Dear colleague,

Your GaAs buffer has been improved to 10⁶ threading dislocations per cm². Suppose that the laser layers above it inherit this density $\rho$. **How does the dislocation-limited carrier lifetime respond if the density changes by a factor of ten or a hundred, if the absorbing core doubles in radius, or if the diffusivity is halved?** One parameter changes at a time, and the others stay fixed.

**The model**

The dislocations are parallel lines that run through the layer, and carriers diffuse in the plane perpendicular to them with a constant diffusivity $D$. Generation is uniform, at a rate $G$ per volume, and the dislocations are the sole sink. I replace the area belonging to each dislocation by a circle of radius $R$ with $\pi R^2 = 1/\rho$, and let no carriers cross its rim. The core, of radius $r_0$, absorbs perfectly, so the excess carrier density obeys $n(r_0)=0$.

In the steady state, the inward current through a circle of radius $r$ equals the generation between $r$ and $R$. Per unit length of dislocation,

$$2\pi r D\,\frac{dn}{dr} = \pi G\,(R^2-r^2).$$

Integration from the core outwards gives

$$n(r)=\frac{G}{2D}\left[R^2\ln\frac{r}{r_0}-\frac{r^2-r_0^2}{2}\right].$$

I define the lifetime as $\tau_d=\bar n/G$, where $\bar n$ is the mean of $n$ over the cell outside the core. Averaging with the weight $2r\,dr/(R^2-r_0^2)$ yields

$$\tau_d=\frac{1}{2D}\left[\frac{R^4\ln(R/r_0)}{R^2-r_0^2}-\frac{3R^2}{4}+\frac{r_0^2}{4}\right].$$

For $R\gg r_0$ this becomes, with $R^2=1/(\pi\rho)$,

$$\tau_d=\frac{\Lambda}{2\pi D\rho},\qquad \Lambda=\ln\frac{R}{r_0}-\frac34,\qquad R=\frac{1}{\sqrt{\pi\rho}}.$$

**First, by reasoning**

*More dislocations.* The lifetime falls, for two reasons. Each sink drains a smaller area, which gives the factor $1/\rho$. The rim also moves closer to the core, which lowers the logarithm. A tenfold rise in density must therefore cut the lifetime by more than ten. By the same argument, a tenfold reduction in density must lengthen it by more than ten.

*A larger core.* The lifetime falls, because carriers meet the sink sooner. The radius enters through the logarithm, so doubling it subtracts $\ln 2$ from $\Lambda$.

*A smaller diffusivity.* The lifetime rises, because carriers take longer to reach a sink. Since $\tau_d\propto 1/D$, halving $D$ doubles it.

**Then, by calculation**

If the density changes from $\rho$ to $k\rho$, then $R$ changes by $k^{-1/2}$ and $\Lambda$ by $-\tfrac12\ln k$. Hence

$$\frac{\tau_d(k\rho)}{\tau_d(\rho)}=\frac1k\left(1-\frac{\ln k}{2\Lambda}\right),$$

where $\Lambda$ is taken at the original density. For the doubled core the corresponding ratio is $1-\ln 2/\Lambda$.

For the numbers I take an assumed core radius of 10 nm and an assumed diffusivity of 10 cm²/s. The lifetimes below therefore belong to this model layer. At your present density, $R$ is 5.64 µm and $\Lambda$ is 5.59.

| Change | Lifetime (ns) | Ratio to present value |
|---|---:|---:|
| None | 88.9 | 1 |
| Density divided by 10 | 1070 | 12.1 |
| Density multiplied by 10 | 7.06 | 0.0794 |
| Density raised a hundredfold | 0.522 | 0.00588 |
| Core radius doubled | 77.9 | 0.876 |
| Diffusivity halved | 178 | 2 |

The signs agree with the reasoning. A tenfold improvement in density multiplies the lifetime by 12.1, while a tenfold deterioration divides it by 12.6. The loss factor is the larger of the two: the gain factor is $10(1+\delta)$ and the loss factor is $10/(1-\delta)$, with $\delta=\ln 10/(2\Lambda)$ between 0 and 1. Doubling the core radius shortens the lifetime by 12.4 %.

The lifetime curve falls more steeply than the $1/\rho$ line drawn through its present value, lying above that line at lower densities and below it at higher ones. Plotted is $\tau_d$ against dislocation density, with the core radius held at 10 nm and the diffusivity at 10 cm²/s. The separation between the two is the effect of the logarithm $\Lambda$, which shrinks as the dislocations move closer together.

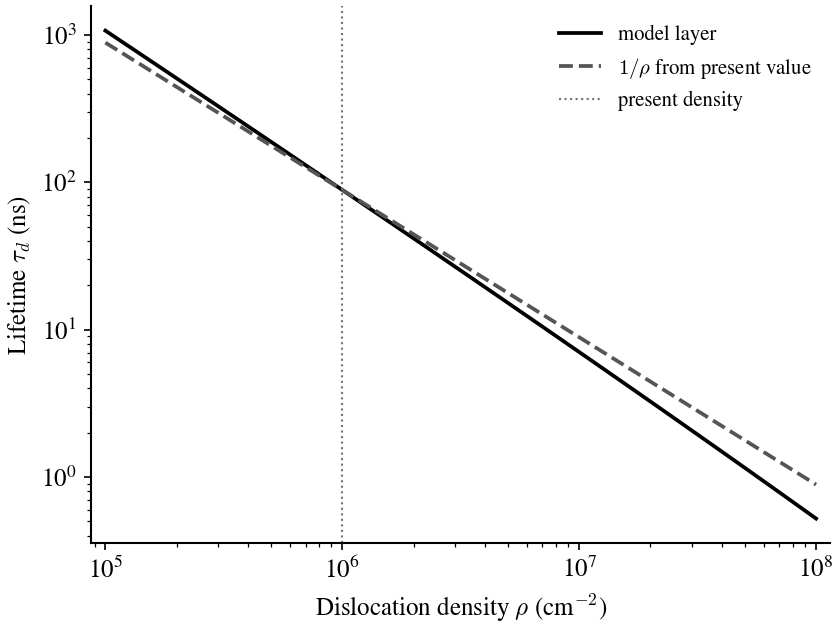

The ratio $r_0/R$ is largest in the hundredfold case. There the expression with a finite core gives a lifetime 0.041 % above the tabulated one.

In this model layer, where the dislocations are the sole sink, $G=\bar n/\tau_d$. Holding the same mean carrier density after a tenfold rise in dislocation density thus requires 12.6 times the present generation rate. After a tenfold reduction, the required rate is 0.0829 of the present one.